\section*{Critical thickness for channel cracking of tensile AlGaN on GaN}

\subsection*{Statement}

A coherent Al$_x$Ga$_{1-x}$N film of thickness $h$ carries an equal-biaxial tensile stress $s$ on thick GaN. A long crack that cuts through the film and stops at the interface can spread along the film when $h>h_c$, with
\begin{equation}
h_c=\frac{2\gamma E'}{Z s^2},\qquad Z=\frac{\pi Y^2}{2}.
\label{eq:result}
\end{equation}
Here $\gamma$ is the energy per area of one free surface, $E'=E/(1-\nu^2)$ is the plane-strain modulus, and $Y$ is the edge-crack factor derived below. For equal film and substrate stiffness, $Y=$ 1.1215 and $Z=$ 1.976. Since $s$ is proportional to the mismatch strain $\varepsilon$, $h_c\propto\varepsilon^{-2}$ at fixed moduli and surface energy.

\subsection*{Premises and conventions}

\begin{itemize}
\item Film and substrate are linear elastic and isotropic, with the same moduli. The substrate is a half-space, free of stress before cracking.
\item The crack plane is perpendicular to the film. The channel is long enough for its front to advance in a steady state.
\item The crack advances when the elastic energy released exceeds the energy of the surfaces created (Griffith's criterion). No other dissipation is included.
\item Tension is positive, and $\varepsilon=(a_{\mathrm s}-a_{\mathrm f})/a_{\mathrm f}$, where $a_{\mathrm s}$ and $a_{\mathrm f}$ are the in-plane lattice constants of the substrate and the free film.
\end{itemize}

\subsection*{Values for the setting}

The composition is $x=$ 0.2. The model strain is $\varepsilon=\eta x$ with an assumed coefficient $\eta=$ 0.024, and the surface energy is an assumed $\gamma=$ 2~J/m$^2$. The isotropic model solid takes two stiffnesses from compiled values for wurtzite GaN (Oses 2018, temperature not stated): $C_{11}=$ 390~GPa and $C_{44}=$ 105~GPa. Isotropy then sets $C_{12}=C_{13}=C_{11}-2C_{44}$ and $C_{33}=C_{11}$.

The free top surface requires zero normal stress, so the normal strain is $-2C_{12}\varepsilon/C_{11}$. Hooke's law gives
\begin{equation}
s=M\varepsilon,\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{2C_{44}(3C_{11}-4C_{44})}{C_{11}},
\label{eq:stress}
\end{equation}
while the plane-strain modulus is
\begin{equation}
E'=C_{11}-\frac{C_{12}^2}{C_{11}}
=\frac{4C_{44}(C_{11}-C_{44})}{C_{11}} .
\label{eq:modulus}
\end{equation}
Hence $M=$ 404~GPa, $E'=$ 307~GPa and $s=$ 1.94~GPa. Equation~\eqref{eq:result} gives $h_c=$ 165~nm for this model.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its final formula.} It starts from the energy released per unit length of channel,
\begin{equation}
U=\frac{Z s^2h^2}{E'} ,
\label{eq:release}
\end{equation}
which is correct and is proved below. It then argues that the channel makes one cut of depth $h$, and charges that cut with the energy of one surface:
\begin{equation}
U=\gamma h \qquad\text{(wrong)}.
\label{eq:wrongbudget}
\end{equation}
Division by $h$ leads to
\begin{equation}
h_{\mathrm w}=\frac{\gamma E'}{Z s^2}\qquad\text{(wrong)},
\label{eq:wrongresult}
\end{equation}
or $h_{\mathrm w}=$ 82.7~nm in the setting.

\subsection*{The symptom}

At a threshold, the cracked and uncracked states must have equal energy. Compare them at $h=h_{\mathrm w}$, for unit length of finished channel. The body to the left of the crack has a new wall of area $h_{\mathrm w}$, and so has the body to the right. The total change in energy is
\begin{equation}
\Delta W=2\gamma h_{\mathrm w}-\frac{Z s^2h_{\mathrm w}^2}{E'}
=2\gamma h_{\mathrm w}-\gamma h_{\mathrm w}
=\gamma h_{\mathrm w}>0 .
\label{eq:symptom}
\end{equation}
The cracked state lies higher by 2~J/m$^2$ of crack plane. The claimed threshold is therefore a thickness at which cracking still costs energy.

\subsection*{The faulty line}

The fault is in equation~\eqref{eq:wrongbudget}. The area of the cut is $h$ per unit length, but the area of free surface is $2h$, because each side of the cut keeps its own wall. With $\gamma$ defined per area of one free surface, the line must read
\begin{equation}
U=2\gamma h .
\label{eq:budget}
\end{equation}

\subsection*{Mended derivation}

\paragraph{Step 1: the edge crack.}
Far behind the front, the cross-section of the channel is a plane-strain edge crack. Consider such a crack of depth $a\le h$. It lies wholly in the film, so removing the original traction $s$ from its faces is equivalent to loading them with a uniform opening pressure $s$. Let $\delta$ be the opening, let $x$ and $t$ in this step denote depth divided by $a$, and put
\begin{equation}
f(x)=-\frac{E'}{4sa}\frac{d\delta}{dx}.
\end{equation}
The stress field of edge dislocations below a free surface gives, for $0<x<1$,
\begin{equation}
\frac1\pi\,\mathrm{PV}\!\!\int_0^1\! f(t)\,k(t,x)\,dt=1,\quad
k=\frac1{t-x}-\frac1{t+x}+\frac{6x}{(t+x)^2}-\frac{4x^2}{(t+x)^3}.
\label{eq:integral}
\end{equation}
For $x>1$ the left side is an unknown function $g(x)$. Define
\begin{equation}
F(q)=\int_0^1 f(t)\,t^{-q}dt,\qquad
G(q)=\int_1^\infty g(x)\,x^{-q}dx .
\end{equation}
Multiplication of \eqref{eq:integral} by $x^{-q}$ and integration over all positive $x$ give, on the line $\mathrm{Re}\,q=0$,
\begin{equation}
\tan\!\left(\frac{\pi q}{2}\right)N(q)F(q)=\frac1{1-q}+G(q),\qquad
N(q)=1-\frac{q^2}{\sin^2(\pi q/2)} .
\label{eq:mellin}
\end{equation}

Write $N(q)=N_+(q)N_+(-q)$, where $N_+$ is regular and non-zero for $\mathrm{Re}\,q>0$:
\begin{equation}
\ln N_+(q)=\frac q\pi\int_0^\infty\frac{\ln N(iv)}{q^2+v^2}\,dv .
\end{equation}
The gamma-function form of the tangent then factorises the coefficient in \eqref{eq:mellin}:
\begin{equation}
\tan\!\left(\frac{\pi q}{2}\right)N(q)=\frac q2P(q)P(-q),\qquad
P(q)=\frac{\Gamma(\frac12+\frac q2)}{\Gamma(1+\frac q2)}N_+(q).
\end{equation}
Dividing \eqref{eq:mellin} by $P(q)$ and separating the pole at $q=1$ yields
\begin{equation}
\frac q2P(-q)F(q)-\frac{1}{(1-q)P(1)}
=\frac1{1-q}\left[\frac1{P(q)}-\frac1{P(1)}\right]+\frac{G(q)}{P(q)} .
\end{equation}
The left side is regular in the left half-plane and the right side in the right half-plane. With inverse-square-root singularities of $f$ and $g$ at the crack tip, both sides are bounded, so by Liouville's theorem they equal a constant. At $q=0$ the left side is $-1/P(1)$. Therefore
\begin{equation}
F(q)=\frac{2}{(1-q)P(1)P(-q)},\qquad P(1)=\frac{2N_+(1)}{\sqrt\pi}.
\end{equation}
For $q\to-\infty$, $F\to\sqrt{\pi/(2|q|)}/N_+(1)$. This corresponds to $f\to Y/\sqrt{2(1-x)}$ at the tip, with
\begin{equation}
Y=\frac1{N_+(1)}=\exp\!\left[-\frac1\pi\int_0^\infty
\frac{\ln\!\left(1-v^2/\sinh^2(\pi v/2)\right)}{1+v^2}\,dv\right].
\label{eq:Y}
\end{equation}
The tip opening gives the stress-intensity factor $K=Ys\sqrt{\pi a}$.

\paragraph{Step 2: the energy released by the channel.}
Irwin's relation for plane strain is $G_{\mathrm e}(a)=K^2/E'$, where $G_{\mathrm e}$ is the energy released per area when the edge crack deepens. Advancing the steady channel by unit length replaces a slice of uncracked film far ahead by a cracked slice far behind. The difference in elastic energy can be calculated by deepening an edge crack from zero to $h$:
\begin{equation}
U=\int_0^h\frac{\pi Y^2s^2a}{E'}\,da
=\frac{\pi Y^2}{2}\frac{s^2h^2}{E'}
=\frac{Zs^2h^2}{E'} .
\end{equation}
This proves \eqref{eq:release}. The release per area of channel plane is $U/h=Zs^2h/E'$.

\paragraph{Step 3: the balance.}
The two walls cost $2\gamma h$ per unit length. The crack can spread when
\begin{equation}
\frac{Zs^2h^2}{E'}>2\gamma h .
\end{equation}
Division by the positive thickness $h$ gives $h>2\gamma E'/(Zs^2)$, which is \eqref{eq:result}. Substitution of $s=M\eta x$ gives
\begin{equation}
h_c=\frac{2\gamma E'}{ZM^2\eta^2x^2}.
\label{eq:composition}
\end{equation}

\subsection*{Size of the error}

The ratio $h_{\mathrm w}/h_c$ is $1/2$, whatever the values of stress, modulus and surface energy. In the setting, the wrong budget places the threshold 82.7~nm too low.

The slip also changes a design verdict. For a film of thickness 100~nm, equation~\eqref{eq:composition} can be solved for the composition at threshold,
\begin{equation}
x_c=\frac1{M\eta}\sqrt{\frac{2\gamma E'}{Zh}} .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity & Two surfaces & One surface (wrong)\\
\hline
Threshold thickness at $x=$ 0.2 & 165~nm & 82.7~nm\\
Threshold composition at $h=$ 100~nm & 0.257 & 0.182
\end{tabular}
\end{center}

At this thickness and $x=$ 0.2, the wrong criterion predicts that a channel can spread, while the correct energy balance forbids it. The threshold composition is too low by a factor $1/\sqrt2$, since it varies as the square root of the surface energy charged to the crack.

The energy balance of Step 3 is plotted here as threshold thickness against composition, next to the wrong one-surface budget, with $\eta=$ 0.024, $\gamma=$ 2~J/m$^2$ and the moduli of the setting held fixed. The horizontal line at $h=$ 100~nm meets the wrong curve at $x=$ 0.182 and the correct one at $x=$ 0.257. At the marked composition $x=$ 0.2, this thickness lies between the two curves, so the two budgets give opposite verdicts.

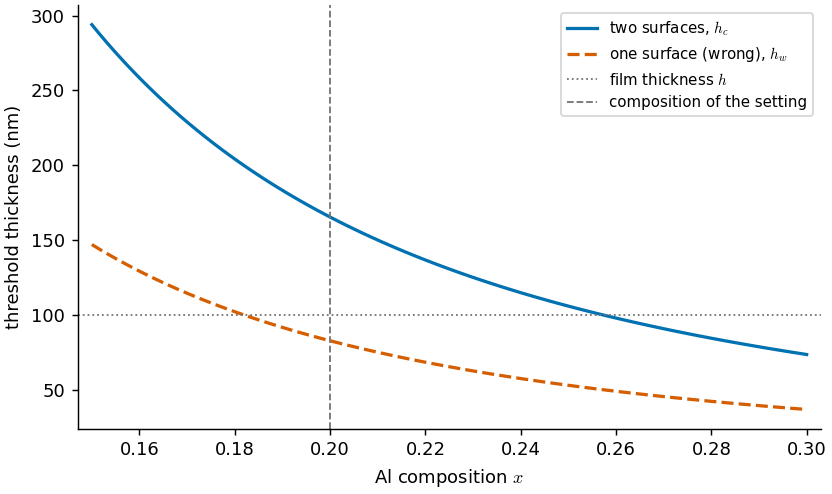

